**Premises and conventions.** The system is a two-dimensional Fermi liquid at zero magnetic field, spatially uniform ($q=0$) and collisionless. Temperature and spin splitting are small compared with the Fermi energy $E_F$, and results are kept to leading order in the splitting unless a step says otherwise. The direction of momentum is $\hat r=(\cos\theta,\sin\theta,0)$. The Rashba field points along
$$\mathbf e(\theta)=(\sin\theta,-\cos\theta,0).$$
The spin part of the Landau function is taken as spin-rotation invariant, $f^a(\theta-\theta')\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$. With $N_F$ the density of states for both spins,
$$F^a(\theta)=N_Ff^a(\theta)=\sum_m F_m^a e^{im\theta},\qquad F^a_{-m}=F^a_m,\qquad 1+F^a_m>0 .$$
The last condition is stability against spin deformations of the Fermi surface.

## Comment 1. Which splitting is $\Delta$?

**Problem.** The one-body term in the quasiparticle energy is $\tfrac12\Delta_0\,\mathbf e\cdot\boldsymbol\sigma$ with $\Delta_0=2\alpha_0k_F$. Here $\alpha_0$ is the coefficient before the molecular field of the other quasiparticles is added. Find the actual splitting $\Delta=2\alpha^*k_F$.

**Solution.** Write the quasiparticle energy as $\xi+\tfrac12\mathbf b(\theta)\cdot\boldsymbol\sigma$ and the spin part of the occupation matrix as $\tfrac12\mathbf S(\xi,\theta)\cdot\boldsymbol\sigma$. Define $\mathbf s(\theta)=\int d\xi\,\mathbf S$, which has the unit of energy. The Landau interaction then gives
$$\mathbf b=\Delta_0\mathbf e+\hat F\mathbf s,\qquad (\hat F\mathbf s)(\theta)=\int_0^{2\pi}\frac{d\theta'}{2\pi}F^a(\theta-\theta')\,\mathbf s(\theta').$$

In equilibrium the occupation is the Fermi function of the energy matrix. Its spin part, with $b=|\mathbf b|$, integrates to
$$\mathbf s_{eq}=\frac{\mathbf b}{b}\int d\xi\,\big[n_F(\xi+\tfrac b2)-n_F(\xi-\tfrac b2)\big]=-\mathbf b_{eq}.$$

Hence $\mathbf b_{eq}=\Delta_0\mathbf e-\hat F\mathbf b_{eq}$. The components of $\mathbf e$ contain the harmonics $m=\pm1$ alone, so $\hat F\mathbf e=F_1^a\mathbf e$. Setting $\mathbf b_{eq}=\Delta\mathbf e$ yields
$$\Delta=\frac{\Delta_0}{1+F_1^a},\qquad \alpha^*=\frac{\alpha_0}{1+F_1^a}.$$

## Comment 2. Two torques

**Problem.** Linearise the kinetic equation about this equilibrium.

**Solution.** At $q=0$ the matrix equation is $i\hbar\,\dot n=[\varepsilon,n]$. The scalar part $\xi$ commutes with everything, and
$$\big[\tfrac12\mathbf b\cdot\boldsymbol\sigma,\tfrac12\mathbf S\cdot\boldsymbol\sigma\big]=\tfrac i2(\mathbf b\times\mathbf S)\cdot\boldsymbol\sigma .$$
To leading order $\mathbf b$ does not depend on $\xi$ in the thin layer around the Fermi surface. Integration over $\xi$ therefore gives $\hbar\dot{\mathbf s}=\mathbf b\times\mathbf s$.

Now put $\mathbf s=-\Delta\mathbf e+\mathbf u$. The field changes too: $\mathbf b=\Delta\mathbf e+\hat F\mathbf u$. To first order in $\mathbf u$ there are two torques:

- the equilibrium field acts on the changed spin, $\Delta\,\mathbf e\times\mathbf u$;
- the changed field acts on the equilibrium spin, $(\hat F\mathbf u)\times(-\Delta\mathbf e)=\Delta\,\mathbf e\times\hat F\mathbf u$.

They add up to
$$\hbar\dot{\mathbf u}=\Delta\,\mathbf e\times\mathbf w,\qquad \mathbf w=(1+\hat F)\mathbf u .$$

If $\hat F\mathbf u$ is dropped here while $\Delta$ is held fixed, the spin at each $\theta$ precesses at $\Delta/\hbar$. This is the spin-flip continuum, which at this order and $q=0$ shrinks to the single energy $\Delta$.

## Comment 3. Why $F_0^a$ and $F_2^a$ enter as an average

**Problem.** Find all eigenfrequencies.

**Solution.** With $u_\pm=u_x\pm iu_y$, the cross product reads
$$\hbar\dot u_\pm=-\Delta e^{\pm i\theta}w_z,\qquad \hbar\dot u_z=\tfrac{\Delta}{2}\big(e^{-i\theta}w_++e^{i\theta}w_-\big).$$
These equations close for each integer $j$ on
$$u_z=z\,e^{ij\theta},\qquad u_+=p\,e^{i(j+1)\theta},\qquad u_-=q_-\,e^{i(j-1)\theta}.$$
Since $\hat F$ multiplies harmonic $m$ by $F_m^a$,
$$\hbar\dot p=\hbar\dot q_-=-\Delta(1+F_j^a)z,$$
$$\hbar\dot z=\tfrac{\Delta}{2}\big[(1+F_{j+1}^a)p+(1+F_{j-1}^a)q_-\big].$$

Differentiating the last line once more gives $\ddot z=-\Omega_j^2z$ with
$$\boxed{\;\hbar\Omega_j=\Delta\sqrt{(1+F_j^a)\Big(1+\tfrac12\big(F_{j-1}^a+F_{j+1}^a\big)\Big)}\;}$$

The average arises because $u_z$ couples with equal weight to two circular components whose orbital harmonics differ by two. Stability makes both factors positive, so $\Omega_j$ is real.

The third root of the $3\times3$ system is zero. It has $z=0$ and $\mathbf w\parallel\mathbf e$, so no torque acts.

## Comment 4. Naming the modes

**Problem.** Which modes carry a net spin, and which does a uniform oscillating magnetic field drive?

**Solution.** Net spin is the $m=0$ harmonic of $\mathbf u$.

- For $j=0$ it sits in $u_z$, and the mode is polarised along $z$:
$$\hbar\Omega_z=\Delta\sqrt{(1+F_0^a)(1+F_1^a)} .$$
- For $j=\pm1$ it sits in $u_\mp$, and the mode is polarised in the plane:
$$\hbar\Omega_{xy}=\Delta\sqrt{(1+F_1^a)\Big(1+\tfrac12(F_0^a+F_2^a)\Big)} .$$
- For $|j|\ge2$ none of the harmonics $j,\,j\pm1$ is zero, so there is no net spin.

Because $u_z$ is real, the amplitudes at $j$ and $-j$ are complex conjugates. The pair $j=\pm1$ thus holds two real oscillators, and the in-plane mode is doubly degenerate. The case $j=0$ holds one.

Let a weak field add $\tfrac12\mathbf h(t)\cdot\boldsymbol\sigma$ to the energy. Its torque on the equilibrium spin is $\mathbf h\times(-\Delta\mathbf e)=\Delta\mathbf e\times\mathbf h$, so $\mathbf w$ is replaced by $\mathbf w+\mathbf h$. A field along $z$ drives $j=0$. An in-plane field enters through $\hat r\cdot\mathbf h$, whose harmonics are $\pm1$, and drives $j=\pm1$.

For $h_z\propto e^{-i\omega t}$ the motion has $p=q_-$, and elimination of $p$ gives
$$z=-\frac{\Delta^2(1+F_1^a)}{(\hbar\Omega_z)^2-(\hbar\omega)^2}\,h_z .$$
As $\omega\to0$ this becomes $z=-h_z/(1+F_0^a)$. The static condition $s_z=-(h_z+F_0^as_z)$ gives the same value, so the factor $1+F_1^a$ in $\Omega_z^2$ is consistent with the static spin susceptibility.

**Position relative to the continuum.** The $z$ mode lies below $\Delta$ if $(1+F_0^a)(1+F_1^a)<1$. The in-plane mode lies below $\Delta$ if $(1+F_1^a)\big(1+\tfrac12(F_0^a+F_2^a)\big)<1$. Negative $F_0^a$, $F_1^a$ and $F_2^a$ suffice for both. The in-plane mode lies above the $z$ mode when $F_2^a>F_0^a$.

**A trap.** In terms of the one-body splitting, $\hbar\Omega_z=\Delta_0\sqrt{(1+F_0^a)/(1+F_1^a)}$. Inserting $\Delta_0$ where $\Delta$ belongs makes the frequency wrong by the factor $1+F_1^a$.

## Comment 5. How wide is the continuum?

**Problem.** Take quasiparticle branches $\hbar^2k^2/2m^*\pm\alpha^*k$ with $\alpha^*>0$. Find the edges of the $q=0$ spin-flip continuum to first order in $\Delta/E_F$, where $E_F=\hbar^2k_F^2/2m^*$ and $k_F=\sqrt{2\pi n}$ for sheet density $n$.

**Solution.** Let $\kappa=m^*\alpha^*/\hbar^2$. With both branches occupied, they cross the Fermi level at $\bar k\mp\kappa$, the upper branch at the smaller value. Counting states gives $n=(\bar k^2+\kappa^2)/2\pi$, hence $\bar k=\sqrt{k_F^2-\kappa^2}$, which equals $k_F$ to first order in $\kappa$.

At zero temperature a vertical transition needs a filled lower state and an empty upper state, so $\bar k-\kappa<k<\bar k+\kappa$. Its energy is $2\alpha^*k$. Since $\kappa/k_F=\Delta/4E_F$, the edges are
$$E_\pm=\Delta\Big(1\pm\frac{\Delta}{4E_F}\Big).$$

## Comment 6. An InGaAs-type well

**Problem.** A model well of InGaAs type has $\Delta$ between 1 and 5 meV. Assume $F_0^a=-0.3$, $F_1^a=-0.15$, $F_2^a=-0.05$, with all higher parameters zero. Assume also $m^*=0.05\,m_e$ and $n=$ 10¹² cm$^{-2}$. Find the mode energies, compare them with the continuum, and extract $F_0^a$ from the two modes.

**Solution.** The ratios to the splitting are
$$\frac{\hbar\Omega_z}{\Delta}=0.771,\qquad \frac{\hbar\Omega_{xy}}{\Delta}=0.837.$$

| $\Delta$ (meV) | $\hbar\Omega_z$ (meV) | $\Omega_z/2\pi$ (THz) | $\hbar\Omega_{xy}$ (meV) | $\Omega_{xy}/2\pi$ (THz) |
|---|---|---|---|---|
| 1 | 0.771 | 0.187 | 0.837 | 0.202 |
| 3 | 2.31 | 0.560 | 2.51 | 0.607 |
| 5 | 3.86 | 0.933 | 4.19 | 1.01 |

The assumed mass and density give $E_F=$ 47.9 meV. At the largest splitting the lower continuum edge is $E_-=$ 4.87 meV, and both leading-order mode energies lie below it. The ratio $E_-/\Delta=1-\Delta/4E_F$ rises as $\Delta$ falls, while the mode ratios stay fixed. The ordering $\hbar\Omega_z<\hbar\Omega_{xy}<E_-$ therefore holds across the whole range.

How does the position of the two modes, relative to each other and to the continuum, depend on $F_0^a$? The plot shows both leading-order ratios to $\Delta$ with $F_1^a=-0.15$ and $F_2^a=-0.05$ held fixed; the vertical line marks the model well, and the horizontal line the continuum at leading order. The modes exchange order at $F_0^a=F_2^a$, and with rising $F_0^a$ the $z$ mode reaches the continuum first, at $F_0^a=0.176$, and the in-plane mode only at $F_0^a=0.403$.

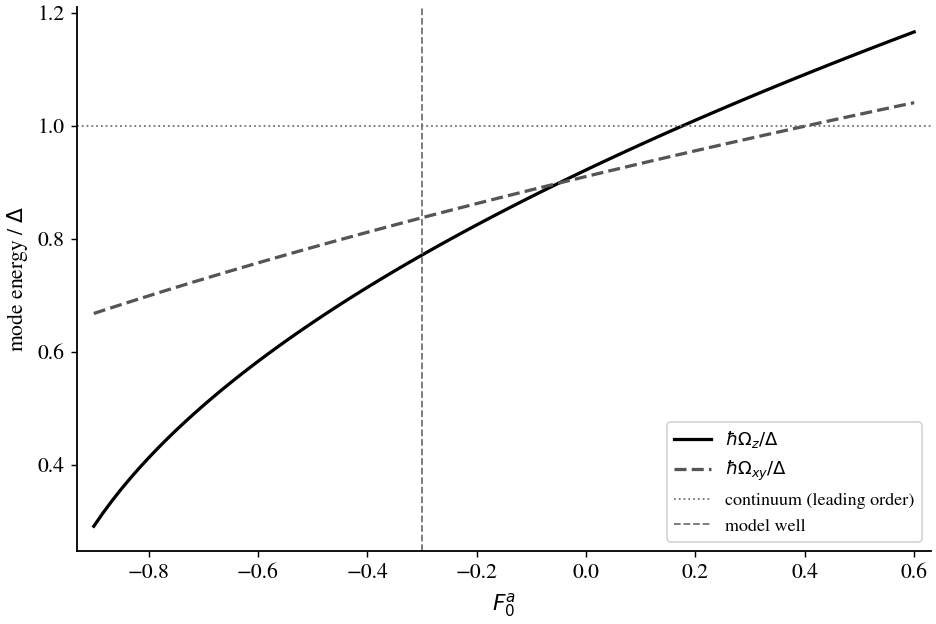

The ratio of the two mode energies removes both $\Delta$ and $F_1^a$:
$$r^2=\frac{\Omega_{xy}^2}{\Omega_z^2}=\frac{1+\tfrac12(F_0^a+F_2^a)}{1+F_0^a}
\quad\Longrightarrow\quad
F_0^a=\frac{1-r^2+\tfrac12F_2^a}{r^2-\tfrac12}.$$
The denominator equals $(1+F_2^a)/[2(1+F_0^a)]$ and is positive by stability. For this model $r=1.09$. Leaving $F_2^a$ out of the inversion returns $F_0^a=-0.263$ in place of the assumed −0.3. Two resonance energies thus fix a relation between $F_0^a$ and $F_2^a$, and a value of $F_0^a$ follows once $F_2^a$ is specified.